\appendix
\section{Limits and scaling of the passivation floor under atomic hydrogen}

\subsection{Model and dimensionless groups}

Consider a Si--SiO$_2$ interface with a fixed number $N$ of identical, independent sites per unit area. Each site is either a bare silicon dangling bond, $\mathrm{P_b}$, or its hydrogen-terminated form, $\mathrm{P_bH}$. The bare fraction is $\theta$, with initial value $\theta_0$. Atomic hydrogen passivates bare sites and strips passivated ones:
\begin{equation}
\mathrm{P_b}+\mathrm{H}\xrightarrow{\ \sigma_1\ }\mathrm{P_bH},
\qquad
\mathrm{P_bH}+\mathrm{H}\xrightarrow{\ \sigma_2\ }\mathrm{P_b}+\mathrm{H_2}.
\label{eq:reactions}
\end{equation}
The flux $\Phi(t)$ is that of hydrogen atoms at the interface, and the cross-sections are defined so that the rates per eligible site are $\sigma_1\Phi$ and $\sigma_2\Phi$. Both cross-sections are taken to be positive and independent of flux, coverage and time, and the temperature is constant during an exposure. Passivation by $\mathrm{H_2}$ and thermal dissociation of $\mathrm{P_bH}$ are excluded until Section~\ref{sec:flux}. The balance of sites is then
\begin{equation}
\frac{d\theta}{dt}=\Phi\,[\sigma_2(1-\theta)-\sigma_1\theta].
\label{eq:rate}
\end{equation}

At constant flux the problem contains four dimensional quantities: two areas $\sigma_1$ and $\sigma_2$, a flux $\Phi$ and a time $t$. They involve two dimensions, length and time, so Buckingham's theorem leaves two groups besides $\theta_0$. We choose
\begin{equation}
r=\frac{\sigma_2}{\sigma_1},\qquad x=\sigma_1F,\qquad F=\int_0^t\Phi(t')\,dt',
\label{eq:groups}
\end{equation}
where $F$ is the fluence. The flux enters through $x$ alone, so a limit of $\theta$ for $x\to\infty$ cannot depend on it. Since $\Phi$ multiplies the whole right-hand side of Eq.~\eqref{eq:rate}, the same groups serve for a time-dependent flux:
\begin{equation}
\frac{d\theta}{dx}=r-(1+r)\,\theta .
\label{eq:scaled}
\end{equation}

\subsection{The floor and the initial state}

The solution of Eq.~\eqref{eq:scaled} is
\begin{equation}
\theta=\theta_\infty+(\theta_0-\theta_\infty)\,e^{-(1+r)x},
\qquad
\theta_\infty=\frac{r}{1+r}=\frac{\sigma_2}{\sigma_1+\sigma_2},
\label{eq:solution}
\end{equation}
with $(1+r)x=(\sigma_1+\sigma_2)F$. The ratio of the cross-sections fixes the end point, and their sum fixes the fluence needed to approach it. Pulsed and continuous exposures of equal fluence give the same bare fraction.

For every fluence, $\theta$ lies between $\theta_0$ and $\theta_\infty$. The crossover in the initial state is therefore $\theta_0=\theta_\infty$. An interface that starts above this value is passivated towards it and cannot be taken below it by any amount of atomic hydrogen; in this sense $\theta_\infty$ is a floor. An interface that starts below it is depassivated and rises towards the same value. The difference between two interfaces with different $\theta_0$ decays as $e^{-(1+r)x}$.

\subsection{Small and large fluence}

Expansion of Eq.~\eqref{eq:solution} for $(1+r)x\ll1$ gives
\begin{equation}
\theta=\theta_0+[r-(1+r)\theta_0]\,x\left[1-\frac{(1+r)x}{2}+O(x^2)\right].
\label{eq:smallx}
\end{equation}
A fully bare interface starts as $\theta\simeq1-\sigma_1F$ and a fully passivated one as $\theta\simeq\sigma_2F$, so the two initial slopes give the two cross-sections separately. In both cases the leading relative correction to the change in $\theta$ is $-(1+r)x/2$. The linear regime ends on the relaxation scale
\begin{equation}
x_{\mathrm r}=\frac{1}{1+r},\qquad F_{\mathrm r}=\frac{1}{\sigma_1+\sigma_2}.
\label{eq:relax}
\end{equation}

At large fluence the correction to the floor is exponentially small. For a bare start, $\theta_0=1$, the relative excess is
\begin{equation}
\frac{\theta-\theta_\infty}{\theta_\infty}=\frac{e^{-(1+r)x}}{r}.
\label{eq:excess}
\end{equation}
It equals unity at $x_{\mathrm c}$ and a chosen tolerance $\epsilon$ at $x_\epsilon$, where
\begin{equation}
x_{\mathrm c}=\frac{\ln(1/r)}{1+r},\qquad
x_\epsilon=\frac{\ln[1/(r\epsilon)]}{1+r}.
\label{eq:cross}
\end{equation}
These are positive for $r<1$ and $r\epsilon<1$, respectively. For $r<1/e$ one has $x_{\mathrm r}<x_{\mathrm c}$, and a bare interface passes through three regimes: a linear fall below $x_{\mathrm r}$, an exponential fall between $x_{\mathrm r}$ and $x_{\mathrm c}$, and a plateau beyond $x_{\mathrm c}$. At $x_{\mathrm c}$ the bare fraction is $2\theta_\infty$, so all further exposure gains at most a factor of two. Each additional fluence $F_{\mathrm r}\ln10$ reduces the remaining excess tenfold and leaves the floor unchanged.

\subsection{Small and large cross-section ratio}

The geometric series gives the two limits of the floor and of the relaxation fluence:
\begin{align}
r\ll1:&\quad \theta_\infty=r-r^2+O(r^3),
& F_{\mathrm r}&=\frac{1-r+O(r^2)}{\sigma_1},
\label{eq:smallr}\\
r\gg1:&\quad \theta_\infty=1-\frac1r+\frac1{r^2}+O(r^{-3}),
& F_{\mathrm r}&=\frac{1-r^{-1}+O(r^{-2})}{\sigma_2}.
\label{eq:larger}
\end{align}
The larger cross-section thus sets the fluence scale. The limits are related by $\theta_\infty(1/r)=1-\theta_\infty(r)$, which exchanges bare and passivated sites, and they cross over at $r=1$, where half the sites are bare. The estimate $\theta_\infty\simeq r$ is too high by the fraction $r$ of the true value, and $r-r^2$ is too low by the fraction $r^2$.

At fixed fluence, the small-$r$ expansion for a bare start is
\begin{equation}
\theta=e^{-x}+r\left[1-(1+x)e^{-x}\right]+O(r^2).
\label{eq:nonuniform}
\end{equation}
The first term describes passivation without stripping. The ratio of the second term to the first grows as $re^{x}$, so the expansion is not uniform in relative accuracy. However small $r$ is, stripping takes over near $x=\ln(1/r)$, which is the small-$r$ form of $x_{\mathrm c}$.

Temperature enters the floor through $r$. Assume Arrhenius cross-sections with constant prefactors in the ratio $A$, and let the stripping barrier exceed the passivation barrier by $\Delta E>0$. With Boltzmann's constant $k_{\mathrm B}$ and $b=\Delta E/k_{\mathrm B}T$,
\begin{equation}
r=Ae^{-b},\qquad \theta_\infty=\frac{A}{A+e^{b}},\qquad
\frac{d\ln\theta_\infty}{dT}=(1-\theta_\infty)\frac{b}{T}.
\label{eq:arrhenius}
\end{equation}
At low temperature Eq.~\eqref{eq:smallr} gives $\theta_\infty\simeq Ae^{-b}(1-Ae^{-b})$. At high temperature
\begin{equation}
\theta_\infty=\frac{A}{1+A}\left[1-\frac{b}{1+A}+O(b^2)\right].
\label{eq:hot}
\end{equation}
We place the crossover where the floor has half its high-temperature limit, at $b_{\mathrm c}=\ln(2+A)$. Under these premises cooling lowers the floor. Halving it from a state with ratio $r$ requires the ratio $r/(2+r)$, and hence the temperature
\begin{equation}
T_{1/2}=\frac{\Delta E}{k_{\mathrm B}\ln[A(2+r)/r]}.
\label{eq:half}
\end{equation}

\subsection{Hydrogen consumption and transport through the oxide}

Each reaction in Eq.~\eqref{eq:reactions} consumes one atom. The number $Q$ consumed per site therefore obeys $dQ/dx=g(\theta)$, with $g(\theta)=\theta+r(1-\theta)$. Integration along Eq.~\eqref{eq:solution} gives
\begin{equation}
Q(x)=2\theta_\infty x+\frac{1-r}{1+r}\,(\theta_0-\theta_\infty)\left[1-e^{-(1+r)x}\right].
\label{eq:consumed}
\end{equation}
The first term grows without bound. At the floor the two reactions run at equal rates, and their sum is $2\mathrm H\to\mathrm{H_2}$: the sites catalyse recombination at constant coverage. For a bare start, the net number of sites passivated per atom consumed, $\eta=(1-\theta)/Q$, has the limits
\begin{equation}
\eta=1-rx+O(x^2),\qquad
\frac1\eta\simeq 2rx+\frac{1-r}{1+r}\quad(x\gg x_{\mathrm r}),
\label{eq:efficiency}
\end{equation}
where the second form omits exponentially small terms. For small $r$ this efficiency falls to one half near $x=1/(2r)$.

Now let the atoms reach the interface by diffusion through an oxide of thickness $L$, with diffusivity $D$ and a fixed concentration $c_{\mathrm s}$ at the outer surface. Assume a quasi-steady linear profile, with no loss or storage of hydrogen in the oxide, and write $\Phi=vc_{\mathrm i}$, where $c_{\mathrm i}$ is the concentration at the interface and $v$ is a constant speed. Equating the diffusion current to the consumption, $D(c_{\mathrm s}-c_{\mathrm i})/L=N\sigma_1\Phi g$, gives
\begin{equation}
\Phi=\frac{\Phi_0}{1+\delta\,g(\theta)},\qquad
\Phi_0=vc_{\mathrm s},\qquad
\delta=\frac{N\sigma_1vL}{D}.
\label{eq:damkohler}
\end{equation}
The site density and the oxide thickness enter through one new group, the Damk\"ohler number $\delta$. The nominal exposure $X=\sigma_1\Phi_0t$ satisfies $dX=(1+\delta g)\,dx$, so that
\begin{equation}
X=x+\delta\,Q(x).
\label{eq:clock}
\end{equation}
Because $g$ lies between $r$ and $1$, $x$ increases monotonically and without bound with $X$. Transport thus delays the approach to $\theta_\infty$ without shifting it.

Iteration of Eq.~\eqref{eq:clock} gives the reaction-limited and supply-limited forms
\begin{align}
\delta\to0:&\quad x=X-\delta\,Q(X)+O(\delta^2),
\label{eq:smalldelta}\\
\delta\to\infty:&\quad x=x_q-\frac{x_q}{\delta\,g(\theta(x_q))}+O(\delta^{-2}).
\label{eq:largedelta}
\end{align}
The second limit is taken at fixed $X/\delta$, and $x_q$ is defined by $Q(x_q)=X/\delta=Dc_{\mathrm s}t/(NL)$. At leading order the interface then consumes the whole current $Dc_{\mathrm s}/L$ that the oxide can carry. The local crossover, $\delta g=1$, moves from $\delta=1$ on a bare interface to $\delta=(1+r)/(2r)$ at the floor. For a complete exposure to the tolerance $\epsilon$, transport lengthens the time by the factor $1+\delta/\delta_\epsilon$, with crossover value $\delta_\epsilon=x_\epsilon/Q(x_\epsilon)$.

\subsection{Small and large flux}
\label{sec:flux}

A dependence of the stationary state on flux requires a rate that is not proportional to $\Phi$. Add passivation by molecular hydrogen at a constant rate $k_{\mathrm p}$ per bare site, and thermal dissociation at a constant rate $k_{\mathrm d}$ per passivated site. At constant interface flux,
\begin{equation}
\frac{d\theta}{dt}=(\sigma_2\Phi+k_{\mathrm d})(1-\theta)-(\sigma_1\Phi+k_{\mathrm p})\,\theta .
\label{eq:extended}
\end{equation}
The two new rates bring two new groups, a scaled flux $u$ and the stationary bare fraction $\theta_{\mathrm{th}}$ without atomic hydrogen. In terms of these the stationary solution $\theta_{\mathrm s}$ is a weighted mean:
\begin{equation}
u=\frac{(\sigma_1+\sigma_2)\Phi}{k_{\mathrm p}+k_{\mathrm d}},\qquad
\theta_{\mathrm{th}}=\frac{k_{\mathrm d}}{k_{\mathrm p}+k_{\mathrm d}},\qquad
\theta_{\mathrm s}=\frac{\theta_{\mathrm{th}}+u\,\theta_\infty}{1+u}.
\label{eq:stationary}
\end{equation}
Its limits are
\begin{align}
u\ll1:&\quad\theta_{\mathrm s}=\theta_{\mathrm{th}}+(\theta_\infty-\theta_{\mathrm{th}})\left[u-u^2+O(u^3)\right],
\label{eq:smallu}\\
u\gg1:&\quad\theta_{\mathrm s}=\theta_\infty-(\theta_\infty-\theta_{\mathrm{th}})\left[u^{-1}-u^{-2}+O(u^{-3})\right].
\label{eq:largeu}
\end{align}
The transient decays as $\exp[-(1+r)(1+u^{-1})x]$. Both the end point and the decay exponent of Eq.~\eqref{eq:solution} are therefore recovered at large flux, with corrections of order $1/u$. The crossover $u=1$ lies at $\Phi_{\mathrm c}=(k_{\mathrm p}+k_{\mathrm d})/(\sigma_1+\sigma_2)$.

Since $d\theta_{\mathrm s}/du=(\theta_\infty-\theta_{\mathrm{th}})/(1+u)^2$, a higher atomic flux raises the stationary bare fraction whenever $\theta_{\mathrm{th}}<\theta_\infty$. If $\theta_{\mathrm{th}}\ll\theta_\infty$, a second crossover appears at $u=\theta_{\mathrm{th}}/\theta_\infty$, or $\Phi_{\mathrm d}=k_{\mathrm d}/\sigma_2$, where stripping equals thermal dissociation. For $\Phi_{\mathrm d}\ll\Phi\ll\Phi_{\mathrm c}$ the bare fraction is proportional to the flux, $\theta_{\mathrm s}\simeq\sigma_2\Phi/(k_{\mathrm p}+k_{\mathrm d})$, and this range joins the thermal plateau to the atomic one.

\subsection{Numbers for a hydrogen plasma}

Take a plasma exposure at $200\,^\circ$C with $r=0.1$. The floor is $\theta_\infty=0.0909$, against $0.0900$ from the two terms of Eq.~\eqref{eq:smallr}. With a tolerance $\epsilon=0.01$, the scaled fluences for a bare start are $x_{\mathrm r}=0.909$, $x_{\mathrm c}=2.09$ and $x_\epsilon=6.28$. By $x_\epsilon$ each site has consumed on average $1.88$ atoms, with efficiency $\eta=0.482$. These values follow from $r$ and $\epsilon$ alone.

To attach dimensions, we assume a model interface with $\sigma_1=10^{-15}$~cm$^2$, $N=10^{12}$~cm$^{-2}$ and $\Phi=10^{13}$~cm$^{-2}$\,s$^{-1}$; the results below belong to this model. The residual density is $N\theta_\infty=9.09 \times 10^{10}$~cm$^{-2}$ and the relaxation fluence is $F_{\mathrm r}=9.09 \times 10^{14}$~cm$^{-2}$. The values $x_{\mathrm r}$, $x_{\mathrm c}$ and $x_\epsilon$ are reached after $90.9$, $209$ and $628$~s. Table~\ref{tab:approach} shows the approach from both sides.

A bare and a fully passivated interface converge on the same floor, $\theta_\infty=0.0909$, in the plot of Eq.~\eqref{eq:solution} against scaled fluence for $r=0.1$. The bare start stays close to the curve without stripping, $e^{-x}$, up to about $x_{\mathrm r}=0.909$. It reaches twice the floor at $x_{\mathrm c}=2.09$ and then levels off, while $e^{-x}$ continues towards zero.

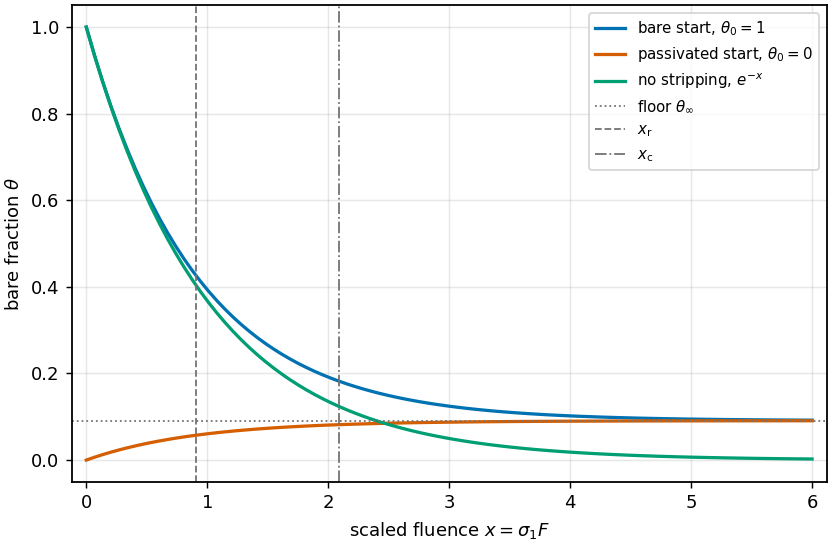

\begin{table}[ht]
\centering
\caption{Bare fraction from Eq.~\eqref{eq:solution} for the model interface. The last column is the result for a bare start without stripping.}
\label{tab:approach}
\begin{tabular}{ccccc}
\hline
$x$ & $t$ (s) & $\theta$ for $\theta_0=1$ & $\theta$ for $\theta_0=0$ & $e^{-x}$\\
\hline
$1/2$ & $50$ & $0.615$ & $0.0385$ & $0.607$\\
$1$ & $100$ & $0.394$ & $0.0606$ & $0.368$\\
$2$ & $200$ & $0.192$ & $0.0808$ & $0.135$\\
$4$ & $400$ & $0.102$ & $0.0898$ & $0.0183$\\
$8$ & $800$ & $0.0910$ & $0.0909$ & $3.35 \times 10^{-4}$\\
\hline
\end{tabular}
\end{table}

With an assumed prefactor ratio $A=1$, the given $r$ corresponds to $\Delta E=93.9$~meV. Then $b=2.30$ exceeds $b_{\mathrm c}=1.10$, which places the exposure on the low-temperature side of the crossover. The relative change of the floor is $0.442$\% per kelvin, and halving the floor requires cooling from $473$~K to $358$~K.

The transport crossovers lie at $\delta=5.50$ at the floor and at $\delta_\epsilon=3.33$ for the complete exposure. For an assumed $\delta=10$, with $\Phi_0$ equal to the flux above, the time to reach the tolerance grows by the factor $4.00$, to $2510$~s.

Finally, return to constant interface flux and assume $k_{\mathrm p}=10^{-4}$~s$^{-1}$ and $k_{\mathrm d}=10^{-7}$~s$^{-1}$. Then $\theta_{\mathrm{th}}=9.99 \times 10^{-4}$, and the flux crossovers are $\Phi_{\mathrm d}=1.00 \times 10^{9}$ and $\Phi_{\mathrm c}=9.10 \times 10^{10}$~cm$^{-2}$\,s$^{-1}$. The model plasma has $u=110$ and $\theta_{\mathrm s}=0.0901$. This lies below $\theta_\infty$ by $8.11 \times 10^{-4}$, compared with $8.18 \times 10^{-4}$ from the leading correction in Eq.~\eqref{eq:largeu}. A tenfold increase in flux raises the stationary bare fraction to $0.0908$, closer to the limit $\theta_\infty=0.0909$ set by the two cross-sections.